Dear colleague,

Three capture fractions are enough to infer how unequally the two steps bordering a terrace take up indium, and to test the model behind the inference. The system is a model stepped surface of the InAs(001) kind, at 750 K. I made the data up for this exercise, in the form in which a count of adatom trajectories would yield them. Here f is the fraction of the indium landing on a terrace of width L that joins the ascending step:

L₁ = 5 nm: f₁ = 0.7471
L₂ = 25 nm: f₂ = 0.7352
L₃ = 15 nm: f₃ = 0.7408

Each f has an independent standard uncertainty σ = 0.0002, rounding included. We want the attachment lengths d_up = D/k_up and d_down = D/k_down, where D is the diffusion coefficient and k_up and k_down are the attachment rate coefficients at the ascending and descending steps. A long attachment length means slow attachment. I use readings 1 and 2 for the inference and keep reading 3 as a test.

THE MODEL

The steps are straight, impermeable and slow enough for a steady adatom density n(x). Attachment is irreversible, and there is neither desorption nor nucleation on the terrace. Put the ascending step at x = 0 and the descending step at x = L. With a uniform arrival rate F per area,

D n″ + F = 0, D n′(0) = k_up n(0), −D n′(L) = k_down n(L).

Write G = n′(0). The first boundary condition gives n(0) = d_up G, so

n(x) = G(x + d_up) − Fx²/(2D).

The second then reads

d_down(FL/D − G) = G(L + d_up) − FL²/(2D).

Solving for G and dividing the flux DG into the ascending step by the total supply FL gives

f = (L/2 + d_down)/(L + d_up + d_down).

In the attachment-limited regime L is small compared with both attachment lengths. As L → 0, f tends to d_down/(d_up + d_down), which depends on the ratio of the lengths alone. Their scale must therefore come from the change of f with L.

THE INVERSION

Let S = d_up + d_down and Δ = d_down − d_up. Then 2f − 1 = Δ/(L + S), and for f ≠ 1/2

y ≡ 1/(2f − 1) = (L + S)/Δ,

a straight line in L. With W = L₂ − L₁, two readings give

Δ = W/(y₂ − y₁), S = y₁Δ − L₁,
d_down = (S + Δ)/2, d_up = (S − Δ)/2.

The data give y₁ = 2.0235 and y₂ = 2.1259, hence Δ = 195.4 nm and S = 390.3 nm.

HOW THE ERRORS CARRY THROUGH

To first order, δy = −2y² δf, so each y has the standard uncertainty σ_y = 2y²σ. Differentiating the inversion formulas gives, for d equal to either attachment length,

∂d/∂y₁ = Δ(d + L₂/2)/W, ∂d/∂y₂ = −Δ(d + L₁/2)/W.

Since the readings are independent,

σ_d = (|Δ|/W) √[(d + L₂/2)² σ_y₁² + (d + L₁/2)² σ_y₂²].

The results are

d_up = 97.5 ± 2.5 nm,
d_down = 292.8 ± 7.1 nm.

The largest ratio of terrace width to attachment length, L₂/d_up, is 0.26.

The two errors are correlated, so treat the ratio ρ = d_down/d_up = k_up/k_down separately. The line's intercept at L = 0 is y₀ = S/Δ = (L₂y₁ − L₁y₂)/W, and

ρ = (y₀ + 1)/(y₀ − 1),
σ_ρ = 2√(L₂²σ_y₁² + L₁²σ_y₂²)/[W(y₀ − 1)²].

This gives ρ = 3.004 ± 0.004. Its relative error is less than a tenth of that of d_up.

The formulas show why. Shrink all terrace widths by a common factor s → 0, keeping σ and the attachment lengths fixed. Then σ_d grows as 1/s through W, while σ_ρ tends to a constant because it contains the widths as L₁/W and L₂/W.

The relative error of d_up climbs steeply as the terraces shrink, whereas that of ρ hardly changes. Both are plotted against s, where s = 1 stands for the widths L₁ = 5 nm and L₂ = 25 nm. Held fixed are σ = 0.0002 and the inferred lengths d_up = 97.5 nm and d_down = 292.8 nm, from which the model gives the capture fractions at each s.

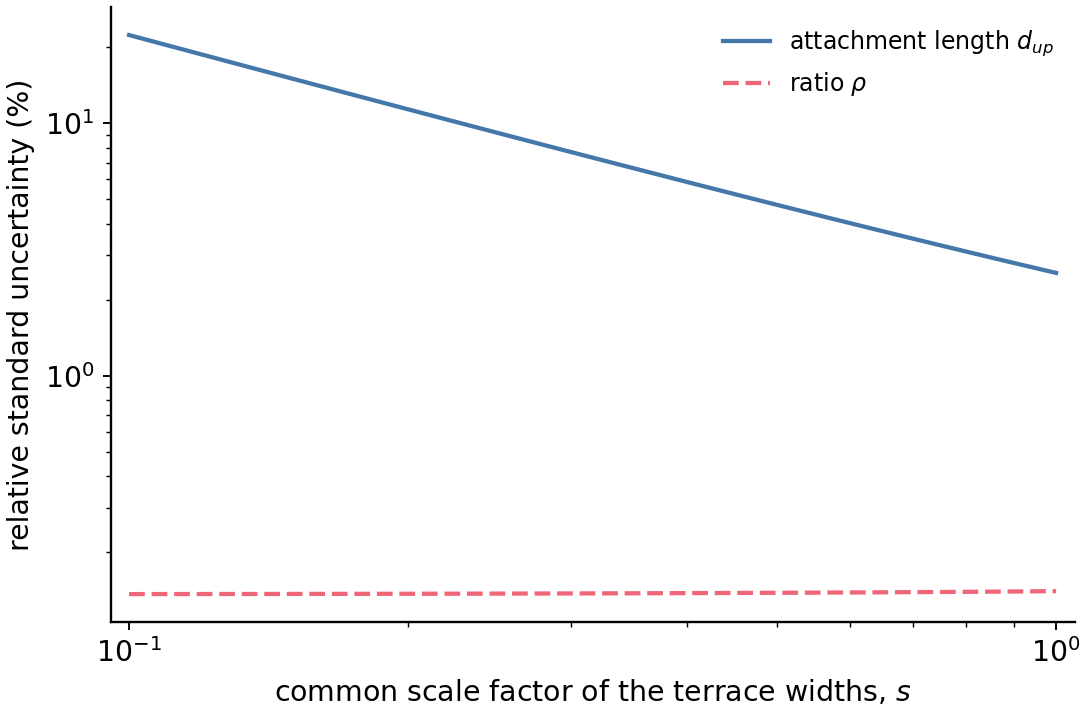

THE TEST

Two readings fix two parameters and leave nothing over to test the model. The third does: L₃ lies midway between L₁ and L₂, so the model requires y₃ = (y₁ + y₂)/2. The difference y₃ − (y₁ + y₂)/2 is 0.0018, with standard uncertainty √[σ_y₃² + (σ_y₁² + σ_y₂²)/4] = 0.0021. The reading agrees with the model within one standard uncertainty.

THE BARRIERS

Assume k_up = κ exp(−E_up/k_BT) and k_down = κ exp(−E_down/k_BT), with the same prefactor κ. Then

E_down − E_up = k_BT ln ρ = 71.09 ± 0.09 meV,

where the error is k_BT σ_ρ/ρ and T is taken as known. In this model the descending step has the higher attachment barrier, and the ascending step receives the larger share of the indium.